Student: A channel 100 µm deep in hot-embossed PMMA, 5 mm from the hinge. The template swings open, so the protrusion goes up. Why would it need a draft angle?

Lecturer: Because it also goes sideways. Take a rigid template, rigid PMMA that copies it exactly, and a fixed hinge axis parallel to the channel, in the plane of the PMMA top. Put the hinge at the origin, x along the surface towards the channel, y upwards. The smallest model is one point and one line: the tip corner farthest from the hinge, at (L, −h), and the straight PMMA wall it touches. The wall's draft angle α is measured from the vertical, with the protrusion narrowing towards its tip.

Student: And L is measured to that corner?

Lecturer: Yes. Opening by θ takes the corner to

(L cosθ + h sinθ, L sinθ − h cosθ).

The unit normal pointing into the PMMA is (cosα, −sinα). The corner's displacement along it is

D(θ) = (h cosα − L sinα) sinθ − (L cosα + h sinα)(1 − cosθ).

Positive D below the top plane means collision.

Student: The second term is negative. Couldn't it rescue a steep wall?

Lecturer: Not at the start. For small θ the first term grows as θ, the second as θ². If tanα < h/L, D is positive as soon as the template moves, while the corner is still in the channel. If tanα ≥ h/L, neither term is positive for 0 ≤ θ ≤ 90°. So the corner clears exactly when

tanα ≥ h/L.

At equality D = −√(L² + h²)(1 − cosθ): the corner touches at θ = 0 and then moves away.

Student: Numbers, please.

Lecturer: h/L = 0.0200, so the minimum draft is 1.15°. With a vertical wall, the corner would be pushed into the PMMA by up to √(L² + h²) − L = 1.00 µm, reached as it arrives at the top plane.

Would a little draft, less than the minimum, already be enough? The curves show D against the opening angle for four drafts, with h = 100 µm and L = 5 mm held fixed; positive values count as collision only to the left of the vertical line, where the corner is still in the channel. At half the minimum draft the corner still moves into the PMMA at first, while at the minimum and above it D never becomes positive.

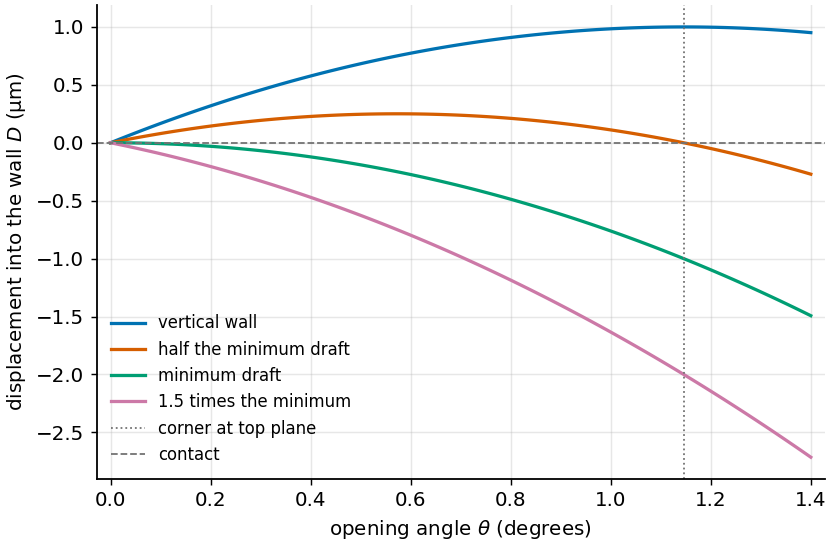

Student: But a protrusion isn't one corner. What about the rest of it?

Lecturer: That is the comparison with the general statement. A point on the same wall at depth z has x = L + (h − z) tanα. Its own condition is x tanα ≥ z, and

x tanα − z = (L tanα − h) + (h − z)(1 + tan²α).

The last term is never negative for z ≤ h. If the corner clears, the whole wall clears.

Student: And the wall facing the hinge?

Lecturer: Let the template lie entirely on the side x > 0. A point at depth z then moves by (z, x) per radian: away from the hinge and upwards. That takes it off the floor and off the near wall, even if that wall is vertical. So the one-corner model gives the same bound as the full protrusion.

Student: My drawing gives the distance M to the channel's upper far edge instead.

Lecturer: Then M = L + h tanα, and the same condition reads sin 2α ≥ 2h/M, on the branch with L > 0 and tanα ≤ 1. At the minimum draft here, M exceeds L by h²/L = 2 µm.